# The Koopman–von Neumann generator and its spectrum

## Conventions and claims

I take a particle of mass $m$ on a line, with $H=p^2/2m+V(x)$ and $V$ real and smooth. My Poisson bracket is $\{f,g\}=\partial_xf\,\partial_pg-\partial_pf\,\partial_xg$, so Liouville's equation reads $\partial_t\rho=\{H,\rho\}$. A Koopman–von Neumann state is a complex function $\psi\in L^2(dx\,dp)$, and the inner product is antilinear in its first slot. On the space $\mathcal D$ of smooth functions of compact support I define the generator $L$ by

$$i\,\partial_t\psi=L\psi,\qquad L=i\{H,\cdot\}=-i\left[\frac pm\,\partial_x-V'(x)\,\partial_p\right].\tag{1}$$

I call the motion integrable if canonical action–angle variables $(\theta,I)$ cover phase space up to a set of measure zero. Each angle has period $2\pi$, the actions range over an open set $D\subset\mathbb R^d$, and $H=H(I)$ is smooth, with frequencies $\omega(I)=\partial H/\partial I$. The line has $d=1$, but I keep $d$ general when I discuss the spectrum.

I want to prove four claims, under premises that I state as I use them.

1. $L$ has a unique self-adjoint extension from $\mathcal D$, which I also call $L$.
2. The density $\rho=|\psi|^2$ obeys Liouville's equation.
3. For integrable motion the spectrum of $L$ is the closure of the set of numbers $k\cdot\omega(I)$, with $k\in\mathbb Z^d$ and $I\in D$.
4. $L$ is the $\hbar\to0$ limit of the Moyal generator $L_\hbar$, whose eigenvalues are $(E_{n'}-E_n)/\hbar$. The limit means $e^{-iL_\hbar t}\psi\to e^{-iLt}\psi$ in norm, for each $\psi$ and each fixed $t$.

## The Moyal generator

Claim 4 needs a definition of $L_\hbar$, which both routes will share. For this I let $V$ be bounded below, so that $\hat H=-(\hbar^2/2m)\partial_x^2+V$ is self-adjoint, and I let $|V'''|\le c_3$ for some constant $c_3$.

The Hilbert–Schmidt operators $A$ form a Hilbert space with inner product $\operatorname{Tr}A^\dagger B$. On it, $A\mapsto e^{-i\hat Ht/\hbar}Ae^{i\hat Ht/\hbar}$ is a strongly continuous unitary group with self-adjoint generator $[\hat H,\cdot]/\hbar$. If $\hat H$ has an orthonormal eigenbasis $|n\rangle$, the operators $|n'\rangle\langle n|$ form an orthonormal basis of this space, and

$$\frac1\hbar\big[\hat H,|n'\rangle\langle n|\big]=\frac{E_{n'}-E_n}{\hbar}\,|n'\rangle\langle n|.\tag{2}$$

I carry the kernel $A(x_1,x_2)$ to phase space by the normalised Weyl transform

$$\phi(x,s)=\sqrt\hbar\,A\!\left(x+\tfrac{\hbar s}2,\,x-\tfrac{\hbar s}2\right),\qquad \psi(x,p)=\int\frac{ds}{\sqrt{2\pi}}\,e^{-ips}\phi(x,s).\tag{3}$$

The first step is unitary because $dx_1dx_2=\hbar\,dx\,ds$, and the second by Plancherel's theorem. The Moyal generator $L_\hbar$ is the image of $[\hat H,\cdot]/\hbar$ under (3). It is therefore self-adjoint and has the eigenvalues (2).

Since $\partial_{x_1}^2-\partial_{x_2}^2=(2/\hbar)\,\partial_x\partial_s$, its action on $\phi$ is

$$L_\hbar=-\frac1m\,\partial_x\partial_s+\frac{V(x+\hbar s/2)-V(x-\hbar s/2)}{\hbar}.$$

By Taylor's theorem the last term equals $sV'(x)+\hbar^2s^3V'''(\xi)/24$, with $\xi$ between $x-\hbar s/2$ and $x+\hbar s/2$. The Fourier transform in (3) turns $\partial_s$ into $ip$ and $s$ into $i\partial_p$, so $-\partial_x\partial_s/m+sV'$ becomes the operator (1). For $\psi\in\mathcal D$ the remainder obeys

$$\|(L_\hbar-L)\psi\|\le\frac{c_3\hbar^2}{24}\,\|\partial_p^3\psi\|.\tag{4}$$

To check the signs I take the harmonic oscillator with $m=\omega=\hbar=1$, for which $c_3=0$. Equation (3) maps $|1\rangle\langle0|$ to $(2/\sqrt\pi)(x-ip)e^{-x^2-p^2}$. Applying (1) returns this function with eigenvalue $+1=E_1-E_0$, as (2) requires.

## Route A: transport along the classical flow

### A1. The unitary group

I assume that the Hamiltonian flow $\Phi_t$ is complete, meaning that every trajectory exists for all real $t$. A potential bounded below is sufficient: energy conservation then bounds $|p|$, so $x$ cannot reach infinity in finite time.

The velocity field $(\partial_pH,-\partial_xH)$ has divergence $\partial_x\partial_pH-\partial_p\partial_xH=0$, so $\Phi_t$ has unit Jacobian. With $z=(x,p)$ I define

$$(U_t\psi)(z)=\psi(\Phi_{-t}z).\tag{5}$$

Changing the integration variable to $\Phi_{-t}z$ gives $\|U_t\psi\|=\|\psi\|$. The composition law of the flow gives $U_tU_{t'}=U_{t+t'}$, so $U_{-t}$ inverts $U_t$ and each $U_t$ is unitary.

For $\psi\in\mathcal D$, the function $U_t\psi$ is smooth in $(t,z)$, and its support stays in one compact set for bounded $t$. Hence $U_t$ maps $\mathcal D$ into itself and $U_t\psi$ is differentiable in norm. Because $\mathcal D$ is dense and $\|U_t\|=1$, the group is strongly continuous on all of $L^2$.

### A2. Self-adjointness

Stone's theorem supplies a self-adjoint generator of $U_t$. On $\mathcal D$ I find it by the chain rule and Hamilton's equations:

$$i\,\frac{d}{dt}U_t\psi\Big|_{t=0}=-i\,(\dot x\,\partial_x+\dot p\,\partial_p)\psi=i\{H,\psi\}=L\psi.$$

So $L$ is symmetric on $\mathcal D$ and has a self-adjoint extension. To prove uniqueness, I suppose $L^\dagger\eta=\pm i\eta$ for some $\eta\in L^2$, take any $\chi\in\mathcal D$, and set $f(t)=\langle\eta,U_t\chi\rangle$. Since $U_t\chi$ stays in $\mathcal D$,

$$f'(t)=-i\langle L^\dagger\eta,U_t\chi\rangle=\mp f(t),\qquad f(t)=f(0)\,e^{\mp t}.$$

Unitarity gives $|f(t)|\le\|\eta\|\,\|\chi\|$ for all real $t$, which forces $f(0)=0$. Then $\eta$ is orthogonal to a dense set and vanishes. Both deficiency indices are zero, which proves claim 1 and gives $U_t=e^{-iLt}$.

### A3. The density

Taking the modulus commutes with composition, so (5) gives

$$\rho_t(z)=|\psi_t(z)|^2=\rho_0(\Phi_{-t}z).$$

The density is constant along trajectories. Differentiating $\rho_t(\Phi_tz)=\rho_0(z)$ gives $\partial_t\rho+\{\rho,H\}=0$, which is claim 2. This holds pointwise for differentiable $\psi_0$, and by approximation in norm it holds in the sense of distributions for any $\psi_0\in L^2$.

### A4. The spectrum

A canonical change of variables preserves the measure, and in action–angle variables the flow is $\theta\mapsto\theta+\omega(I)t$. I expand in the angles:

$$\psi=(2\pi)^{-d/2}\sum_k\psi_k(I)\,e^{ik\cdot\theta},\qquad\|\psi\|^2=\sum_k\int_D|\psi_k|^2\,dI.$$

Equation (5) multiplies $\psi_k$ by $e^{-ik\cdot\omega(I)t}$, and therefore

$$(L\psi)_k(I)=k\cdot\omega(I)\,\psi_k(I).\tag{6}$$

Let $\Sigma$ be the closure of the set of values $k\cdot\omega(I)$. If $\lambda$ lies at a distance $\delta>0$ from $\Sigma$, division by $k\cdot\omega-\lambda$ inverts $L-\lambda$ with norm at most $1/\delta$. Such a $\lambda$ is outside the spectrum.

Conversely, let $\lambda=k\cdot\omega(I_0)$. I choose a normalised state with the single component $k$, supported in a small ball about $I_0$. Then $\|(L-\lambda)\psi\|$ is at most the supremum of $|k\cdot\omega(I)-\lambda|$ over the ball, which tends to zero with the radius. So $\lambda$ is in the spectrum. The spectrum is closed, hence equal to $\Sigma$, and claim 3 follows.

By (6), a normalisable eigenvector must satisfy $(k\cdot\omega-\lambda)\psi_k=0$ almost everywhere. Thus $\lambda$ is a proper eigenvalue if and only if, for some $k$, the equality $k\cdot\omega(I)=\lambda$ holds on a set of actions of positive measure. The sector $k=0$ makes zero an eigenvalue of infinite multiplicity. In general, $k\cdot\omega(I_0)$ is a generalised eigenvalue belonging to the distribution $e^{ik\cdot\theta}\delta(I-I_0)$.

### A5. The classical limit

For $\psi\in\mathcal D$ the transported state stays in $\mathcal D$, so I may differentiate:

$$\frac{d}{dt'}\Big[e^{-iL_\hbar(t-t')}U_{t'}\psi\Big]=i\,e^{-iL_\hbar(t-t')}(L_\hbar-L)\,U_{t'}\psi.$$

I integrate from $0$ to $t>0$ and use unitarity and (4):

$$\big\|e^{-iL_\hbar t}\psi-U_t\psi\big\|\le\frac{c_3\hbar^2}{24}\int_0^t\|\partial_p^3U_{t'}\psi\|\,dt'.\tag{7}$$

The integral is finite by A1 and does not contain $\hbar$. Negative times are treated in the same way. Both groups are unitary and $\mathcal D$ is dense, so the convergence extends to every $\psi\in L^2$. This is claim 4.

## Route B: operator estimates and level differences

In this route I use no trajectories and no result of route A.

### B1. Self-adjointness

I add the premise that $V''$ is bounded, so that $|V'|\le C(1+|x|)$. Here and below $C$ stands for a constant independent of $\psi$. For this step I use dimensionless variables with $m=1$ and introduce the comparison operator

$$N=-\partial_x^2-\partial_p^2+x^2+p^2\ge2.$$

It is a two-dimensional oscillator Hamiltonian, and $\mathcal D$ is a core for it. Nelson's commutator theorem says that a symmetric operator $L$ is essentially self-adjoint on such a core if

$$\|L\psi\|\le C\|N\psi\|,\qquad\big|\langle\psi,[L,N]\psi\rangle\big|\le C\langle\psi,N\psi\rangle.$$

Symmetry follows from integration by parts, because the coefficient of $\partial_x$ in (1) does not depend on $x$ and that of $\partial_p$ does not depend on $p$.

Each term of $L$ is one derivative times a coefficient of at most linear growth. Its norm is therefore bounded by norms of expressions at most quadratic in the ladder operators of $N$ acting on $\psi$, and these are bounded by $C\|N\psi\|$. This gives the first inequality.

For the second I use $iL=p\,\partial_x-V'\partial_p$, which gives $[\partial_x,iL]=-V''\partial_p$ and $[\partial_p,iL]=\partial_x$. With $g=V''-1$ I obtain

$$i[L,N]=2p\,(x-V')-\partial_x\,g\,\partial_p-\partial_p\,g\,\partial_x.$$

One more integration by parts yields

$$\langle\psi,i[L,N]\psi\rangle=2\int\Big[p\,(x-V')\,|\psi|^2+g\,\operatorname{Re}\big(\partial_x\psi^*\,\partial_p\psi\big)\Big]dx\,dp.$$

The first term of the integrand is bounded by $C(1+x^2+p^2)|\psi|^2$, and the second by $C(|\partial_x\psi|^2+|\partial_p\psi|^2)$. Their integrals are bounded by $C\langle\psi,N\psi\rangle$. Nelson's theorem now gives claim 1.

### B2. The classical limit

By B1, $\mathcal D$ is a core for $L$. It lies in the domain of every $L_\hbar$, and (4) shows that $L_\hbar\psi\to L\psi$ on it. Convergence of self-adjoint operators on a core of the limit implies strong resolvent convergence. The Trotter–Kato theorem then gives $e^{-iL_\hbar t}\psi\to e^{-iLt}\psi$ for every $\psi\in L^2$, uniformly on bounded time intervals. This is claim 4.

### B3. The density

Let a real $f\in\mathcal D$ act by multiplication. Since $L$ is of first order, the product rule gives

$$[L,f]=i\{H,f\},$$

which is again a bounded multiplication operator. Hence $f$ preserves the domain of $L$, and for a state in that domain

$$\frac{d}{dt}\int f\,|\psi|^2\,dx\,dp=\langle\psi,i[L,f]\psi\rangle=-\int\{H,f\}\,|\psi|^2\,dx\,dp.$$

Moving the bracket from $f$ to $|\psi|^2$ changes its sign, so this is the weak form of $\partial_t\rho=\{H,\rho\}$. Integrated over time, the identity is continuous in $\psi$ and extends to all of $L^2$. This is claim 2.

### B4. The spectrum

I assume that $\hat H$ has an orthonormal eigenbasis labelled by integer vectors $n$, and that its levels obey the Einstein–Brillouin–Keller rule

$$E_n=H\big(\hbar(n+\nu)\big)+O(\hbar^2).\tag{8}$$

Here $\nu$ is a fixed offset. On each compact subset of $D$ I require one state per lattice point and a uniform remainder.

For a pair of levels I set $k=n'-n$ and $\bar I=\hbar(n+k/2+\nu)$, so that their actions are $\bar I\pm\hbar k/2$. In the difference of the two energies the even terms of the Taylor series about $\bar I$ cancel, and (2) becomes

$$\frac{E_{n+k}-E_n}{\hbar}=k\cdot\omega(\bar I)+O(\hbar).\tag{9}$$

The limit is taken at fixed $k$ and $\bar I$, so the quantum numbers grow as $1/\hbar$.

To show that these limiting values make up the spectrum of $L$, I follow the states as well. Let $\chi_{kn}(I)$ be the indicator function of the cube of side $\hbar$ centred at $\bar I$. For fixed $k$ these cubes tile action space. I map the matrix elements of $A$ to

$$\psi(\theta,I)=(2\pi\hbar)^{-d/2}\sum_{k,n}A_{n+k,n}\,e^{ik\cdot\theta}\,\chi_{kn}(I).\tag{10}$$

The angle integral contributes $(2\pi)^d$ and each cube has volume $\hbar^d$, so $\|\psi\|^2=\operatorname{Tr}A^\dagger A$.

Now I take a function with finitely many Fourier components, each continuous and of compact support in $D$. Such functions are dense. Sampling the components at the cube centres gives functions of the form (10) that converge to it in norm. The quantum evolution multiplies each term of (10) by $e^{-i(E_{n+k}-E_n)t/\hbar}$, and by (9) this factor tends to $e^{-ik\cdot\omega(I)t}$ uniformly on the support.

The limiting group is therefore generated by multiplication of the $k$th component by $k\cdot\omega(I)$. This operator is self-adjoint, and its spectrum is its essential range, which by continuity of $\omega$ is the closure of the values $k\cdot\omega(I)$. On $\mathcal D$ it acts as $-i\omega\cdot\partial_\theta=i\{H,\cdot\}$, since the bracket has the same form in all canonical variables. It is thus a self-adjoint extension of (1), and the uniqueness proved in B1 identifies it with $L$. This is claim 3.

## A check in an anharmonic well

To compare the routes where $\omega$ depends on the action, I assume the model potential $V=\sqrt{1+x^2}$ in units with $m=1$, with an assumed $\hbar$ of 0.1. This potential is bounded below and has bounded second and third derivatives.

An orbit of energy $E>1$ turns at $x=\pm a$, where $a^2=E^2-1$. Substituting $x=a\sin u$ gives $E-V=a^2\cos^2u/(E+V)$, so the period is

$$\frac{2\pi}{\omega}=4\int_0^a\frac{dx}{\sqrt{2(E-V)}}=4\int_0^{\pi/2}\sqrt{\frac{E+\sqrt{1+a^2\sin^2u}}{2}}\;du.$$

I evaluate $\omega$ at the mean energy of the two levels, which by (8) is $H(\bar I)+O(\hbar^2)$. I obtain the levels without (8), by diagonalising $\hat H$ in a sinc basis with grid spacing 0.125 out to $|x|$ = 3.0. The ground state has $n=0$.

| $n'$ | $n$ | $k$ | $(E_{n'}-E_n)/\hbar$ | $k\omega$ |
|---|---|---|---|---|
| 11 | 10 | 1 | 0.7616 | 0.7615 |
| 11 | 9 | 2 | 1.537 | 1.537 |

## The planar rotor model of N₂

I model the molecule as two labelled, spinless point masses $m_a$ of 14 amu each, rotating freely in a plane at an assumed fixed separation $r$ of 0.11 nm. All numbers below belong to this model. The moment of inertia is $M=m_ar^2/2$ = 1.41 × 10⁻⁴⁶ kg m².

Phase space is a cylinder, with the orientation $\theta$ as angle and the signed angular momentum $I\in\mathbb R$ as action:

$$H=\frac{I^2}{2M},\qquad\omega=\frac IM,\qquad L=-i\,\frac IM\,\partial_\theta.$$

The flow $\theta\mapsto\theta+It/M$ is complete, so A1–A4 apply. In each sector $k\ne0$, $L$ is multiplication by $kI/M$, which has absolutely continuous spectrum filling the real line. The sector $k=0$ is the kernel of $L$.

The quantum eigenfunctions $e^{in\theta}$, $n\in\mathbb Z$, have $E_n=\hbar^2n^2/2M$. Thus (8) holds with $\nu=0$ and no remainder, and

$$\frac{E_{n+k}-E_n}{\hbar}=\frac{\hbar k(2n+k)}{2M}=\frac{k\bar I}{M},\qquad\bar I=\hbar\left(n+\frac k2\right).\tag{11}$$

The quantum eigenvalues are the classical ones sampled on a lattice of actions. Within sector $k$ their spacing is $|k|\hbar/M$, with $\hbar/M$ = 7.50 × 10¹¹ s⁻¹. For example, $n=6$ and $n'=8$ give $k=2$ and $\bar I=7\hbar$, and either side of (11) equals 1.05 × 10¹³ s⁻¹.

To see what the sampling does to the dynamics, I choose a state that is unchanged by the half turn exchanging the two masses:

$$\psi=\frac{\cos2\theta}{\sqrt\pi}\,\sqrt{G(I)},\qquad G(I)=\frac{e^{-I^2/2Mk_BT}}{\sqrt{2\pi Mk_BT}}.$$

Here $G$ is the Maxwell distribution of angular momentum at temperature $T$. The sectors $k=\pm2$ carry equal weight, so (6) gives the autocorrelation

$$K(t)=\langle\psi,e^{-iLt}\psi\rangle=\int G(I)\cos\frac{2It}{M}\,dI=e^{-t^2/\tau^2},\qquad\tau=\sqrt{\frac{M}{2k_BT}}.$$

For the quantum counterpart I sample the same state at the centres $\bar I=\hbar j$, $j\in\mathbb Z$, as in (10), and normalise it. With $b=\sqrt{Mk_BT}/\hbar$, equation (11) gives

$$K_\hbar(t)=\frac{\sum_je^{-j^2/2b^2}\cos(2\hbar jt/M)}{\sum_je^{-j^2/2b^2}}.$$

Poisson summation turns the numerator into $\sqrt{2\pi}\,b\sum_le^{-b^2(2\hbar t/M-2\pi l)^2/2}$, with $l\in\mathbb Z$. The denominator is the same sum at $t=0$. Therefore

$$K_\hbar(t)=\frac{\sum_lK(t-l\,t_r)}{\sum_lK(l\,t_r)},\qquad t_r=\frac{\pi M}{\hbar}.\tag{12}$$

At 300 K the model has $b$ = 7.24, $\tau$ = 0.130 ps and $t_r$ = 4.19 ps. The direct sum over $j$ gives $K_\hbar(\tau)$ = 0.3679, to be compared with $K(\tau)=e^{-1}$ = 0.3679. At $t=t_r$ the quantum function has returned to 1, while $-\ln K(t_r)=(t_r/\tau)^2$ = 1030.

As $\hbar\to0$ at fixed $t$, the period $t_r$ diverges and (12) tends to $K(t)$. At fixed $\hbar$, however, $K_\hbar$ returns to 1 at every multiple of $t_r$, whereas $K$ decays to zero. The classical limit is therefore not uniform in time.

The autocorrelation of the model rotor is plotted against time, as the quantum $K_\hbar$ of (12) and the classical $K$, at the lower temperature of 10 K, which widens the peaks to $\tau$ = 0.714 ps and leaves $t_r$ = 4.19 ps unchanged. The two curves fall together during the initial decay. The classical one then stays near zero, while the quantum one rises back to 1 in a copy of the Gaussian centred at $t_r$.

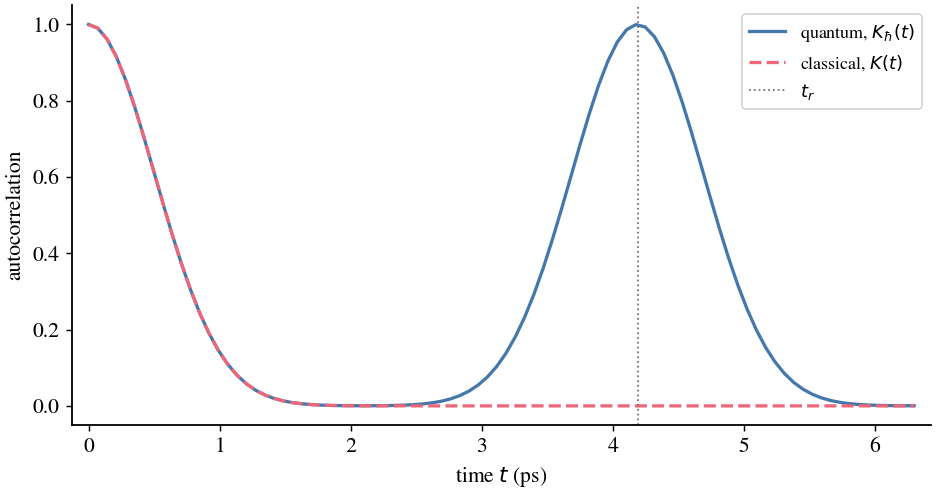

## What each route assumes

**Both routes** take a smooth real Hamiltonian and the measure $dx\,dp$. For claim 4 they share the definition (3) and the estimate (4), which I derived on the line for $V$ bounded below and $V'''$ bounded. In both, the time is held fixed as $\hbar\to0$.

**Route A** assumes a complete flow for claims 1 and 2. Steps A1–A3 use the vanishing divergence of the velocity field and not the special form of $H$, so they hold for $d$ degrees of freedom and on the rotor's cylinder. Claim 3 adds action–angle variables on almost all of phase space, and needs no quantum premise. For claim 4, the invariance of $\mathcal D$ under the flow yields the explicit $\hbar^2$ bound (7).

**Route B** replaces the premise on trajectories by a bound on $V''$, and it rests on the theorems of Nelson and Trotter–Kato. I carried out B1–B3 on the line. Claim 3 adds action–angle variables, a complete set of quantum eigenstates and the rule (8), which I verified directly for the rotor. In return, B4 identifies the Fourier index $k$ as a difference of quantum numbers and $I$ as the mean action of the two levels.

The premises of route B include a potential bounded below, so they imply those of route A. The converse fails for claims 1–3: $V=x^4$ has a complete flow and is covered by A1–A4, but its second derivative is unbounded and it does not meet the premise of B1.